# How far an unbalanced Mach-Zehnder modulator can extinguish

## The claim

**Student:** My silicon depletion modulator has 1 dB excess loss in one arm. I want a deeper off state. Can't I get it by driving harder?

**Lecturer:** Only up to a fixed limit, if the drive changes the phases of the two arm fields and leaves their amplitudes alone. Let the fields that the two arms contribute to the output port have amplitudes $A$ and $rA$, with $0<r<1$ and both amplitudes independent of the drive voltage. Then the largest possible extinction ratio is

$$
X_{\max}=\left(\frac{1+r}{1-r}\right)^2 .
$$

**Student:** Which conventions go with that?

**Lecturer:** Field amplitudes are complex envelopes at one optical frequency, scaled so that the squared modulus is power. The extinction ratio is $X=P_{\rm on}/P_{\rm off}$, a ratio of powers at the same port with the same input power. In decibels it is $10\log_{10}X$. The excess loss $L$, in decibels, compares the powers of the two arms, so

$$
r=10^{-L/20}.
$$

The 20 appears because $r$ is a ratio of amplitudes. Equal splitting at the input and equal weighting at the output are understood, so the loss is the sole source of imbalance.

**Student:** You slipped in "independent of the drive voltage". In a depletion modulator the voltage moves carriers, and carriers absorb.

**Lecturer:** Keep that objection. We'll derive the result with the premise in place, then remove the premise and see what changes.

## First derivation: bounding the interference

**Lecturer:** Write the two contributions at the port as

$$
E_1=A\,e^{i\theta_1},\qquad E_2=rA\,e^{i\theta_2},\qquad \varphi=\theta_2-\theta_1 .
$$

They share one guided mode and one polarization, so they add as complex numbers. The power is

$$
\begin{aligned}
P(\varphi)&=|E_1+E_2|^2\\
&=A^2\,(1+re^{i\varphi})(1+re^{-i\varphi})\\
&=A^2\,(1+r^2+2r\cos\varphi).
\end{aligned}
$$

The common phase has dropped out. It makes no difference whether one arm is driven or both are driven in push-pull, since $\varphi$ alone enters.

**Student:** Now you differentiate and find the peak and the null?

**Lecturer:** There is no need. Since $-1\le\cos\varphi\le1$ and $r>0$,

$$
A^2(1-r)^2\;\le\;P(\varphi)\;\le\;A^2(1+r)^2 .
$$

The lower bound is positive because $r<1$. Take any two drive states. The on power is at most the right-hand side, and the off power is at least the left-hand side. Dividing gives

$$
\frac{P_{\rm on}}{P_{\rm off}}\le\frac{A^2(1+r)^2}{A^2(1-r)^2}=\left(\frac{1+r}{1-r}\right)^2 .
$$

**Student:** You bounded the numerator and the denominator separately. Could a clever choice of bias, which trades one against the other, do better?

**Lecturer:** No. The inequality covers every pair of states, including the pair your clever bias would select. It remains to show that the bound is reached. At $\varphi=0$ the cosine is 1 and the power equals the upper bound. At $\varphi=\pi$ the cosine is $-1$ and the power equals the lower bound. A drive that connects these two phases, up to multiples of $2\pi$, has an extinction ratio equal to the bound. So it is a maximum.

**Student:** And if I go past $\pi$ with more voltage?

**Lecturer:** Then $P$ rises from its minimum again. More phase moves you along the same cosine, and the cosine has the same floor everywhere.

## Second derivation: power balance at the combiner

**Student:** Everything there rests on a cosine. Convince me without one.

**Lecturer:** Then we use powers, and we watch both outputs of the combiner. Let $b_1$ and $b_2$ be the fields that arrive at a lossless combiner which splits each input equally. With suitable reference planes its outputs are

$$
c_+=\frac{b_1+b_2}{\sqrt2},\qquad c_-=\frac{b_1-b_2}{\sqrt2}.
$$

**Student:** My directional coupler has factors of $i$ in its matrix.

**Lecturer:** They are fixed phases:

$$
\frac1{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}
=\begin{pmatrix}1&0\\0&i\end{pmatrix}
\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}
\begin{pmatrix}1&0\\0&i\end{pmatrix}.
$$

The right-hand factor shifts the phase of one arm by a constant, which we absorb into $b_2$. The left-hand factor shifts the phase of one output and leaves its power unchanged.

Now define the arriving powers $p_1=|b_1|^2$ and $p_2=|b_2|^2$, and the output powers $P_\pm=|c_\pm|^2$. The first relation is energy conservation:

$$
P_++P_-=p_1+p_2 .
$$

For the second, multiply the two output fields:

$$
c_+^*c_-=\tfrac12\left(p_1-p_2\right)+\tfrac12\left(b_2^*b_1-b_1^*b_2\right).
$$

The last bracket is a number minus its own complex conjugate, so it is purely imaginary. The real part is therefore $(p_1-p_2)/2$. A squared modulus is at least the square of the real part, hence

$$
P_+P_-=|c_+^*c_-|^2\;\ge\;\frac{(p_1-p_2)^2}{4}.
$$

**Student:** So if the arms carry different powers, neither output can go dark.

**Lecturer:** Right: the product of the output powers has a positive floor. Substitute $P_-=p_1+p_2-P_+$ and rearrange:

$$
P_+^2-(p_1+p_2)P_++\frac{(p_1-p_2)^2}{4}\le0 .
$$

A quadratic with a positive leading coefficient is nonpositive between its roots, so $P_+$ lies between them. The discriminant is

$$
(p_1+p_2)^2-(p_1-p_2)^2=4p_1p_2 ,
$$

and the roots are

$$
P_{\rm hi,\,lo}=\frac{p_1+p_2\pm2\sqrt{p_1p_2}}{2}
=\frac{\left(\sqrt{p_1}\pm\sqrt{p_2}\right)^2}{2}.
$$

With $p_2=r^2p_1$ they become $p_1(1\pm r)^2/2$. Their ratio is

$$
\frac{P_{\rm hi}}{P_{\rm lo}}=\left(\frac{1+r}{1-r}\right)^2 .
$$

**Student:** That is a bound again. Where is the proof that it's reached?

**Lecturer:** Equality requires the imaginary part to vanish, so $b_1^*b_2$ must be real. The choice $b_2=rb_1$ gives $P_+=p_1(1+r)^2/2$, the upper root. The choice $b_2=-rb_1$ gives the lower root. Both have the prescribed arm powers, so the maximum is the same as before.

**Student:** What about the other output?

**Lecturer:** The sum and the product relations are symmetric under exchange of $P_+$ and $P_-$. The same two roots confine $P_-$, and its largest extinction ratio is the same.

## What each route assumes

**Student:** If both routes end in the same formula, do they need the same premises?

**Lecturer:** They share these:

- The light has one frequency before modulation, and the two fields are mutually coherent.
- The fields at the combiner occupy matching modes and polarizations, and no stray light reaches the output.
- The amplitudes are equal in the on and off states, and the drive changes phases alone.
- For the bound to be reached, the drive must connect the constructive and the destructive phase.

The first route adds nothing about the combiner. It defines $r$ from the contributions that reach the chosen port, after any loss or unequal coupling has acted.

The second route assumes a lossless combiner with equal splitting, and counts the power in both outputs. In return, it takes $r$ from the two powers that arrive at the combiner, without following a phase.

**Student:** Suppose my combiner splits unequally. Which $r$ goes into the formula?

**Lecturer:** The one at the port. Let real positive coefficients $t$ and $k$, with $t^2+k^2=1$, give the outputs $tb_1+kb_2$ and $kb_1-tb_2$. The amplitude ratios at the two ports are then

$$
\rho_+=\frac{k}{t}\,r,\qquad \rho_-=\frac{t}{k}\,r .
$$

The first route applies to each port with its own $\rho$. If $\rho$ exceeds 1, exchange the names of the arms; the squared formula is unchanged under $\rho\to1/\rho$. For $t\ne k$ the ports have different ratios, and the second derivation no longer applies as written.

## The modulator with excess loss

**Student:** Now put in my 1 dB.

**Lecturer:** The amplitude ratio is $r=$ 0.8913. The formula gives $X_{\max}=$ 302, or 24.8 dB. With a lossless equal splitter and no loss in the stronger arm, $p_1$ is half the input power. The transmission is then $(1+r)^2/4=$ 0.894 at the peak and $(1-r)^2/4=$ 0.00296 at the null.

**Student:** What loss could I tolerate for a target of 30 dB?

**Lecturer:** Invert the formula. From $\sqrt X=(1+r)/(1-r)$ we get $r=(\sqrt X-1)/(\sqrt X+1)$, so

$$
L=20\log_{10}\frac{\sqrt X+1}{\sqrt X-1}.
$$

Your target allows 0.550 dB of excess loss, which is less than you have.

**Student:** And if the excess loss in decibels doubled?

**Lecturer:** Then $r$ becomes $r^2$. Writing $X$ for the old limit, the new one is

$$
\left(\frac{1+r^2}{1-r^2}\right)^2=\frac{(1+X)^2}{4X}.
$$

This is larger than $X/4$, so doubling the loss costs less than a factor of 4 in extinction. For your device the limit would fall to 18.8 dB.

**Student:** My driver doesn't reach a phase change of $\pi$. Do I still get the full ratio?

**Lecturer:** No. Put the off state at the null, $\varphi=\pi$, and the on state a phase $\Delta$ away, with $0\le\Delta\le\pi$. Then

$$
X(\Delta)=\frac{1+r^2-2r\cos\Delta}{(1-r)^2}
=1+\frac{4r}{(1-r)^2}\sin^2\frac{\Delta}{2}.
$$

For an assumed swing of 0.5 times $\pi$, this bias gives 21.8 dB. At $\Delta=\pi$ the expression returns to $X_{\max}$.

Excess losses of 0.5, 1 and 2 dB are compared here as the swing $\Delta$ grows from 0 to $\pi$, with the off state held at the null. Each curve rises steeply at first and then flattens toward its own limit $X_{\max}$, which is higher for the smaller loss. For your device, the second half of the swing adds only 3.0 dB.

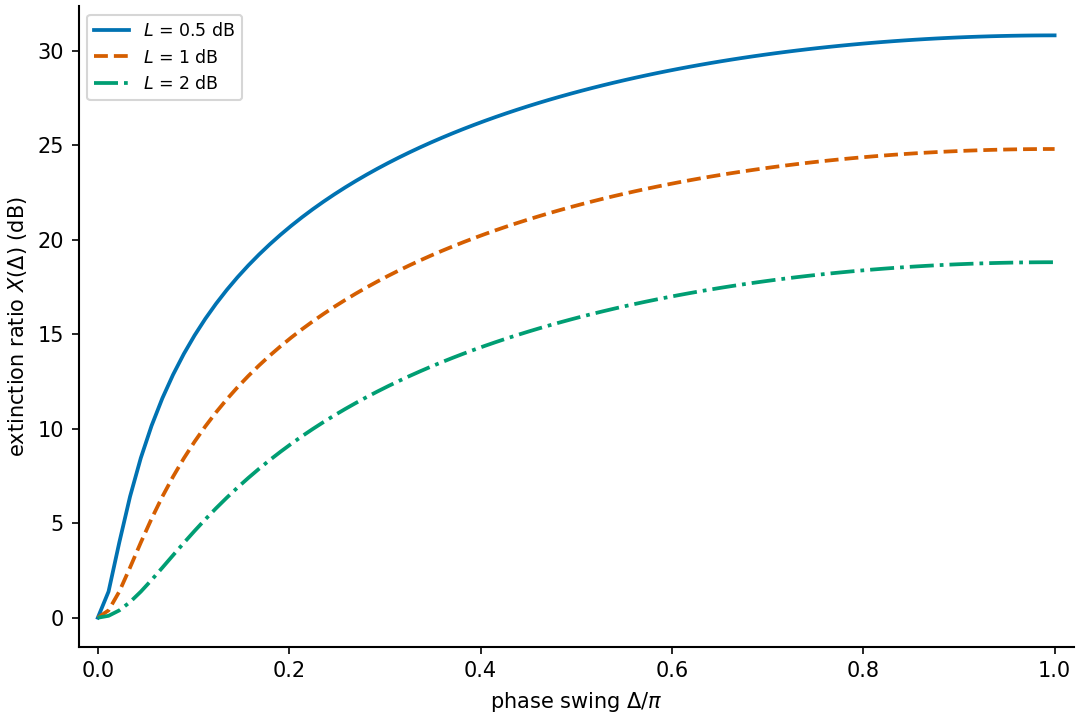

**Student:** At high speed the phase can depart from the static curve. Could an overshoot during a transition beat the bound?

**Lecturer:** An overshoot in phase cannot, as long as the amplitudes at the port stay $A$ and $rA$ at every instant. The first derivation then confines the instantaneous power to the same interval. Let the detector's response be nonnegative with unit area. Its output is a weighted mean of powers in that interval, so it stays there too. A response with negative parts is outside this argument.

## When the voltage changes the loss

**Student:** Back to my objection. Reverse bias removes carriers from the waveguide. If the absorption falls, $r$ changes between the two states.

**Lecturer:** Then the fixed-ratio formula loses its premise. Keep the stronger arm at amplitude $A$, and let the driven, weaker arm have $r_{\rm on}A$ in the on state and $r_{\rm off}A$ in the off state. The first derivation still bounds each state separately:

$$
P_{\rm on}\le A^2(1+r_{\rm on})^2,\qquad
P_{\rm off}\ge A^2(1-r_{\rm off})^2 .
$$

Hence

$$
X_{\max}=\left(\frac{1+r_{\rm on}}{1-r_{\rm off}}\right)^2 ,
$$

reached when the on state is constructive and the off state destructive.

**Student:** So the voltage can change the limit itself. By how much?

**Lecturer:** Take a model in which the excess loss is 1 dB at the low reverse bias and an assumed 0.8 dB at the high one. Let the two biases differ in phase by $\pi$, and let a static phase shifter choose which of them is the null.

| Description of the loss | Largest extinction ratio (dB) |
|---|---|
| Fixed at the low-bias value | 24.8 |
| Changing, null at low bias | 24.9 |
| Changing, null at high bias | 26.6 |
| Fixed at the high-bias value | 26.7 |

**Student:** Why does it help to put the null at high bias? The same two amplitudes appear in both designs.

**Lecturer:** Call the low-bias ratio $r_1$ and the high-bias ratio $r_2$, with $r_1<r_2<1$. The null at high bias wins if

$$
\frac{1+r_1}{1-r_2}>\frac{1+r_2}{1-r_1},
$$

which rearranges to $1-r_1^2>1-r_2^2$. That is true because $r_1<r_2$. The destructive state should use the better-matched amplitudes.

**Student:** Then I could also match them on purpose, by sending more light into the lossy arm.

**Lecturer:** Yes. Return to fixed loss, and let $r^2$ be the power transmission of the lossy arm relative to the other, lossless arm. If a fraction $s$ of the input enters the lossy arm, equal powers reach the combiner when

$$
sr^2=1-s,\qquad s=\frac{1}{1+r^2}.
$$

For your arm $s=$ 0.557. The null is then zero within the model, and the extinction ratio has no finite upper bound.

**Student:** What do I pay?

**Lecturer:** Peak transmission. Each arm now delivers the fraction $r^2/(1+r^2)$ of the input, and constructive addition in the equal combiner doubles it:

$$
T_{\rm matched}=\frac{2r^2}{1+r^2}.
$$

With equal input splitting the peak was $(1+r)^2/4$. Since $(1+r)^2>4r$ and $1+r^2>2r$ for $r<1$, their product exceeds $8r^2$, which means $(1+r)^2/4>T_{\rm matched}$. In your case the peak transmission drops from 0.894 to 0.885.

**Student:** So at fixed amplitudes the voltage selects a point between peak and null, and the amplitude ratio sets how far apart they are.

**Lecturer:** Yes. To deepen the null, bring the two amplitudes in the off state closer together.